# Shifting the origin of axial multipole moments

## Premises and conventions

**Student:** Multipole moments are defined about an origin. If I move that origin along the axis of a molecule, the distance and the polar angle of the charges both change. Why should the new moments be simple combinations of the old ones?

**Lecturer:** It follows from the definition and three premises. The charges $q_i$ sit in vacuum inside a bounded region. The sum $\sum_i |q_i|$ is finite, and for a continuous density each sum is read as an integral. The charges stay where they are while the origin moves.

Let charge $i$ have the coordinate $z_i$ along the axis and the distance $\rho_i$ from it, so that $r_i^2=z_i^2+\rho_i^2$ and $\cos\theta_i=z_i/r_i$. We use SI units and Legendre polynomials with $P_n(1)=1$. The axial moments are

$$\xi_n=\sum_i q_i\,r_i^nP_n(\cos\theta_i)=\sum_i q_i\,S_n(z_i,\rho_i), \tag{1}$$

where $S_n=r^nP_n(\cos\theta)$. Inserting the first four Legendre polynomials gives

$$S_0=1,\qquad S_1=z,\qquad S_2=z^2-\tfrac12\rho^2,\qquad S_3=z^3-\tfrac32 z\rho^2 .$$

We call $\xi_0=q$ the charge, $\xi_1=\mu$ the dipole, $\xi_2=\Theta$ the quadrupole and $\xi_3=\Omega$ the octopole. In this convention $\Theta=\tfrac12\sum_i q_i(3z_i^2-r_i^2)$, with the factor one half included.

**Student:** That is one number for each order. A charge distribution in three dimensions needs more than that.

**Lecturer:** One number for each order fixes the outside potential if we add a fourth premise, that the distribution is symmetric under rotation about the axis. Take a field point at distance $s$ from the origin and at polar angle $\chi$, with $s$ larger than every $r_i$. Let $\gamma_i$ be the angle between its direction and that of charge $i$. Coulomb's law and the Legendre expansion of the inverse distance give

$$V=\frac{1}{4\pi\varepsilon_0}\sum_{n=0}^\infty\frac{1}{s^{n+1}}\sum_i q_i\,r_i^nP_n(\cos\gamma_i).$$

Axial symmetry lets us average each term over the azimuth of the charge. By the addition theorem for spherical harmonics, that average of $P_n(\cos\gamma_i)$ is $P_n(\cos\theta_i)P_n(\cos\chi)$. Hence

$$V=\frac{1}{4\pi\varepsilon_0}\sum_{n=0}^\infty\frac{\xi_n\,P_n(\cos\chi)}{s^{n+1}}. \tag{2}$$

## The translation law

**Lecturer:** Now put a new origin at $z=a$ on the axis, and mark quantities referred to it with a prime. A positive $a$ moves the origin towards positive $z$, so

$$z_i'=z_i-a,\qquad \rho_i'=\rho_i .$$

For a charge on the axis $S_n=z^n$, and the binomial theorem gives

$$(z-a)^n=\sum_{k=0}^n\binom nk(-a)^{n-k}z^k .$$

**Student:** That covers charges on the axis, but an electron cloud extends away from it. There $S_n$ contains $\rho$, and the binomial theorem says nothing about it.

**Lecturer:** For those charges we treat all orders at once, with the generating function of the Legendre polynomials. For $r|t|<1$,

$$G(z,\rho;t)=\frac{1}{\sqrt{1-2zt+r^2t^2}}=\sum_{n=0}^\infty S_n(z,\rho)\,t^n . \tag{3}$$

Because $r^2=z^2+\rho^2$, the expression under the root is $(1-zt)^2+\rho^2t^2$. Replace $z$ by $z-a$ and take out a factor $(1+at)^2$:

$$(1+at-zt)^2+\rho^2t^2=(1+at)^2\left[(1-zu)^2+\rho^2u^2\right],\qquad u=\frac{t}{1+at}.$$

The square bracket is the original expression with $u$ in place of $t$. For $1+at>0$ we can take the inverse square root and apply (3) in the variable $u$:

$$G(z-a,\rho;t)=\frac{G(z,\rho;u)}{1+at}=\sum_{k=0}^\infty S_k(z,\rho)\,\frac{t^k}{(1+at)^{k+1}} . \tag{4}$$

The shift now appears in a factor that contains neither $z$ nor $\rho$. For $|at|<1$ that factor has the binomial series

$$\frac{1}{(1+at)^{k+1}}=\sum_{j=0}^\infty\binom{k+j}{k}(-a)^j\,t^j .$$

Insert it in (4) and collect the terms with $k+j=n$. On the left, by (3), the coefficient of $t^n$ is $S_n(z-a,\rho)$. Equal power series have equal coefficients, so

$$S_n(z-a,\rho)=\sum_{k=0}^n\binom nk(-a)^{n-k}S_k(z,\rho). \tag{5}$$

**Student:** You rearranged a double infinite series, and you assumed $|at|<1$. Doesn't that restrict the result to small shifts?

**Lecturer:** It restricts $t$, which we are free to choose. Since $|P_k(\cos\theta)|\le1$, we have $|S_k|\le r^k$. The sum of the absolute values of all terms is therefore at most

$$\sum_{k=0}^\infty\frac{(r|t|)^k}{(1-|at|)^{k+1}}=\frac{1}{1-|t|(r+|a|)},$$

provided $|t|(r+|a|)<1$. Under this condition the double series converges absolutely and may be rearranged. The same condition ensures $1+at>0$ and $r|u|<1$. For any $r$ and $a$ it holds in some interval of $t$ around zero, and that suffices for comparing coefficients. Equation (5) no longer contains $t$, so it holds for shifts of any size.

Multiply (5) by $q_i$ and sum over the charges. The coefficients are the same for every charge, and we obtain the **translation law**

$$\boxed{\;\xi_n'=\sum_{k=0}^n\binom nk(-a)^{n-k}\,\xi_k\;} \tag{6}$$

Its first four cases are

$$\begin{aligned}
q'&=q,\\
\mu'&=\mu-qa,\\
\Theta'&=\Theta-2a\mu+qa^2,\\
\Omega'&=\Omega-3a\Theta+3a^2\mu-qa^3 .
\end{aligned} \tag{7}$$

Axial symmetry did not enter this proof. We need it for (2), where the $\xi_n$ stand for the whole potential, and we keep it from here on.

**Student:** Then the moments change although no charge has moved. The potential cannot depend on where I put the origin.

**Lecturer:** Equation (4) expresses that very fact. Take a field point on the axis at $z=Z$, far enough on the positive side for both expansions to converge. Its distance from the new origin is $Z-a$. Choose $t=1/(Z-a)$, which makes $u=1/Z$. Multiply (4) by $q_it$ and sum over the charges:

$$\sum_{n=0}^\infty\frac{\xi_n'}{(Z-a)^{n+1}}=\sum_{k=0}^\infty\frac{\xi_k}{Z^{k+1}} .$$

The two full series give the same potential. The origin decides how that potential is divided among the orders.

## What a shift can remove

**Student:** If I can redistribute the terms, why not choose $a$ to remove the leading one?

**Lecturer:** Because (6) builds each new moment from the old moment of the same order and those below it. Let $\xi_l$ be the first moment that does not vanish. All terms with $k<l$ drop out of (6), leaving

$$\xi_l'=\xi_l,\qquad \xi_{l+1}'=\xi_{l+1}-(l+1)\,a\,\xi_l .$$

The leading moment is thus independent of $a$. The next one is linear in $a$ with a nonzero slope, so it vanishes at one point of the axis,

$$a=\frac{\xi_{l+1}}{(l+1)\,\xi_l}. \tag{8}$$

For a neutral polar linear molecule, $q=0$ and $\mu\ne0$, so $l=1$. Then $\mu'=\mu$ and $\Theta'=\Theta-2a\mu$, and the **quadrupole-free origin** lies at

$$\boxed{\;a_0=\frac{\Theta}{2\mu}\;} \tag{9}$$

Substitution in (7) gives the octopole about that point:

$$\Omega'=\Omega-\frac{3\Theta^2}{2\mu}+\frac{3\Theta^2}{4\mu}=\Omega-\frac{3\Theta^2}{4\mu}.$$

By (2), the potential of the molecule differs from that of a point dipole $\mu$ placed at $a_0$ by terms that fall off as $s^{-4}$ or faster. With the dipole at any other point of the axis, the difference contains a term in $s^{-3}$.

**Student:** But (9) contains $\Theta$, which depends on the origin I started from. Someone who starts elsewhere will get another answer.

**Lecturer:** They get another displacement to the same point. Starting at $z=b$, they find the quadrupole $\Theta-2b\mu$ and the same dipole. Their displacement is $(\Theta-2b\mu)/(2\mu)=a_0-b$, which takes them to $z=a_0$.

For charges $+\delta$ and $-\delta$ on the axis at $z_1$ and $z_2$, for instance, $\mu=\delta(z_1-z_2)$ and $\Theta=\delta(z_1^2-z_2^2)$. Equation (9) gives $a_0=(z_1+z_2)/2$, the midpoint of the pair, wherever the first origin lay.

## Ions

**Student:** Then for an ion I can go to $\Theta/(2\mu)$ as well and be rid of the quadrupole.

**Lecturer:** At that point the first two terms of $\Theta'$ in (7) cancel, but $qa^2$ remains. For an ion the leading moment is the charge, so $l=0$ and the moment that (8) removes is the dipole. It vanishes at the **centre of charge**,

$$a_c=\frac{\mu}{q}. \tag{10}$$

Putting this into (7) gives the residual quadrupole and octopole,

$$\Theta_c=\Theta-\frac{\mu^2}{q},\qquad \Omega_c=\Omega-\frac{3\mu\Theta}{q}+\frac{2\mu^3}{q^2}. \tag{11}$$

The residual quadrupole does not depend on the starting origin, because

$$q\Theta'-\mu'^2=q\Theta-2qa\mu+q^2a^2-(\mu-qa)^2=q\Theta-\mu^2=q\Theta_c . \tag{12}$$

**Student:** Suppose I accept a dipole and spend the shift on the quadrupole instead. The equation $\Theta'=0$ is quadratic, so I should even have two choices.

**Lecturer:** You have two if the roots are real and distinct. Completing the square in (7) gives

$$\Theta'(a)=\Theta_c+q\,(a-a_c)^2 . \tag{13}$$

The quadrupole is a parabola in $a$ with its vertex at the centre of charge, a minimum for a cation and a maximum for an anion. Its zeros are

$$a_\pm=\frac{\mu\pm\sqrt{\mu^2-q\Theta}}{q},$$

and by (12) the expression under the root is $-q\Theta_c$. There are three cases:

- If $q\Theta_c<0$, two points of the axis are quadrupole-free, and the dipole is nonzero at both.
- If $\Theta_c=0$, the dipole and the quadrupole vanish together at the centre of charge.
- If $q\Theta_c>0$, no point of the axis is quadrupole-free, and $|\Theta'|$ is smallest at the centre of charge.

**Student:** Those roots have $q$ in the denominator. How can they agree with (9) when the charge goes to zero?

**Lecturer:** Orient the axis so that $\mu>0$, and multiply the numerator and denominator of $a_-$ by $\mu+\sqrt{\mu^2-q\Theta}$:

$$a_-=\frac{\Theta}{\mu+\sqrt{\mu^2-q\Theta}} .$$

As $q\to0$ at fixed $\mu$ and $\Theta$, this tends to $\Theta/(2\mu)$. The sum of the two roots is $2\mu/q$, so the other root moves off to infinity.

## Leaving the axis

**Student:** The quadrupole is a tensor, and you have followed one component. Does $\Theta'=0$ remove the others? And in your third case, might an origin off the axis succeed?

**Lecturer:** Define the tensor by

$$\Theta_{\alpha\beta}=\tfrac12\sum_i q_i\left(3r_{i\alpha}r_{i\beta}-r_i^2\delta_{\alpha\beta}\right),$$

so that its trace is zero and $\Theta_{zz}=\Theta$. Axial symmetry makes the charge-weighted sums of $x$, $y$, $xy$, $xz$, $yz$ and $x^2-y^2$ vanish. About any origin on the axis the tensor is therefore diagonal, with $\Theta_{xx}=\Theta_{yy}=-\Theta/2$, and it vanishes as a whole when $\Theta$ does.

Now move the origin by $a$ along the axis and by $d$ sideways, and call the sideways direction $x$. Using the same vanishing sums,

$$\Theta'_{xx}-\Theta'_{yy}=\tfrac32\sum_i q_i\left[(x_i-d)^2-y_i^2\right]=\tfrac32\,q\,d^2,$$

$$\Theta'_{xz}=\tfrac32\sum_i q_i(x_i-d)(z_i-a)=-\tfrac32\,d\,(\mu-qa).$$

For an ion the first expression is nonzero whenever $d\ne0$. For a neutral polar molecule the second is. In both cases a quadrupole-free origin has to lie on the axis. So (9) is the one such point in space for the neutral molecule, and an ion with $q\Theta_c>0$ has none.

## A model of NO⁺

**Student:** Which case does NO⁺ fall into? Its total charge alone doesn't fix the sign of $\Theta_c$.

**Lecturer:** The sign needs a charge distribution, so we assume one, and the results will belong to that model and not to the real ion. Take three point charges on the axis, with $e$ the elementary charge and an assumed bond length $L$ of 1.1 Å. Put an assumed charge $q_{\mathrm N}$ of 0.9 $e$ at the nitrogen nucleus and an assumed charge $q_{\mathrm O}$ of 0.6 $e$ at the oxygen nucleus. A third charge $q_{\mathrm B}$ at the midpoint of the bond brings the total to $q=e$, so it is -0.5 $e$.

Let $z$ point from N to O, and start from the centre of mass, with the masses $m_{\mathrm N}$ and $m_{\mathrm O}$ given as 14 amu and 16 amu. Then

$$z_{\mathrm N}=-\frac{m_{\mathrm O}L}{m_{\mathrm N}+m_{\mathrm O}},\qquad z_{\mathrm O}=\frac{m_{\mathrm N}L}{m_{\mathrm N}+m_{\mathrm O}},\qquad z_{\mathrm B}=\frac{z_{\mathrm N}+z_{\mathrm O}}{2},$$

which are −0.587 Å, 0.513 Å and −0.0367 Å. All three charges have $\rho=0$, so (1) reduces to $\xi_n=\sum_i q_iz_i^n$. These sums give the moments about the centre of mass, and (10) and (11) carry them to the centre of charge:

| Moment | About the centre of mass | About the centre of charge |
|---|---|---|
| Charge, in $e$ | 1 | 1 |
| Dipole, in $e$ Å | −0.202 | 0 |
| Quadrupole, in $e$ Å² | 0.467 | 0.427 |
| Octopole, in $e$ Å³ | −0.101 | 0.166 |

The shift $a_c$ that removes the dipole is −0.202 Å. It leads towards the nitrogen, to a point inside the bond at 0.385 Å from that nucleus. The quadrupole falls by $\mu^2/q$, which is 0.0407 $e$ Å², and the octopole changes sign.

**Student:** You used the masses to get there, yet by (12) they should have no effect on $\Theta_c$. Can you obtain it without any origin?

**Lecturer:** For charges on the axis, write the invariant as a double sum and symmetrise it in the two indices:

$$q\Theta-\mu^2=\sum_{i,j}q_iq_j\left(z_j^2-z_iz_j\right)=\sum_{i<j}q_iq_j\,(z_i-z_j)^2 .$$

The right side depends on the charges and their separations, which here are $L$, $L/2$ and $L/2$. Therefore

$$\Theta_c=\frac{L^2}{q}\left[q_{\mathrm N}q_{\mathrm O}+\tfrac14\,q_{\mathrm B}\,(q_{\mathrm N}+q_{\mathrm O})\right],$$

which gives 0.427 $e$ Å², the value in the table.

**Student:** And does this residual quadrupole show up in the potential?

**Lecturer:** Take the point on the axis 10 Å from the centre of mass on the oxygen side. Its distance $s$ from the centre of charge is 10.20 Å. Coulomb's law for the three charges gives 1.4175 V, while the single charge $e$ at the centre of charge gives 1.4115 V. The difference is 6.03 mV. In (2) the dipole term is now absent, the quadrupole term $\Theta_c/(4\pi\varepsilon_0s^3)$ supplies 5.78 mV of that difference, and the octopole term supplies 0.220 mV.

Since $q$ and $\Theta_c$ are both positive, the model ion belongs to the third case and has no quadrupole-free origin. The shift of −0.202 Å removes its dipole and leaves a quadrupole of 0.427 $e$ Å², the smallest value about any point of the axis.

The quadrupole $\Theta'$ of (13) is plotted against the shift $a$ from the centre of mass, with $q=e$ and $a_c$ held at −0.202 Å. The parabola of the model ion has its minimum at the centre of charge and never reaches zero. The other two curves show the remaining cases: with $\Theta_c=0$ the parabola touches zero at $a_c$, and with the sign of the model's $\Theta_c$ reversed it crosses zero at two quadrupole-free origins.

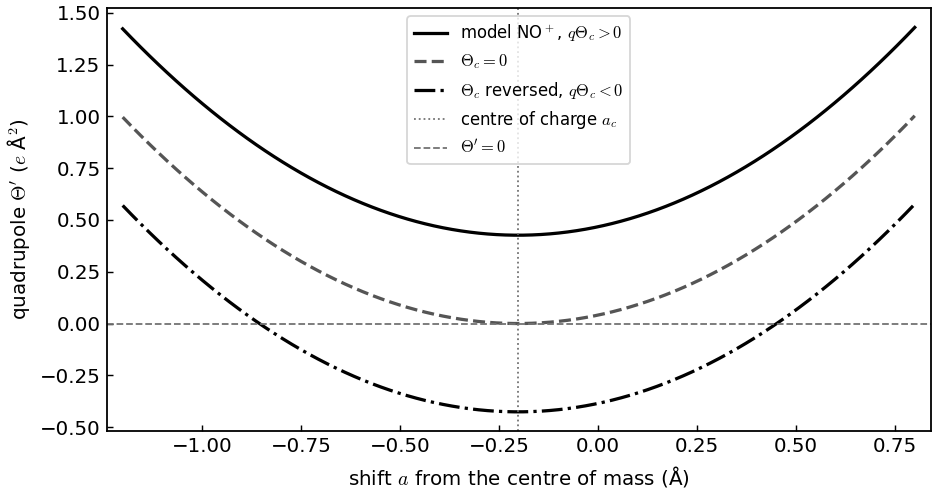

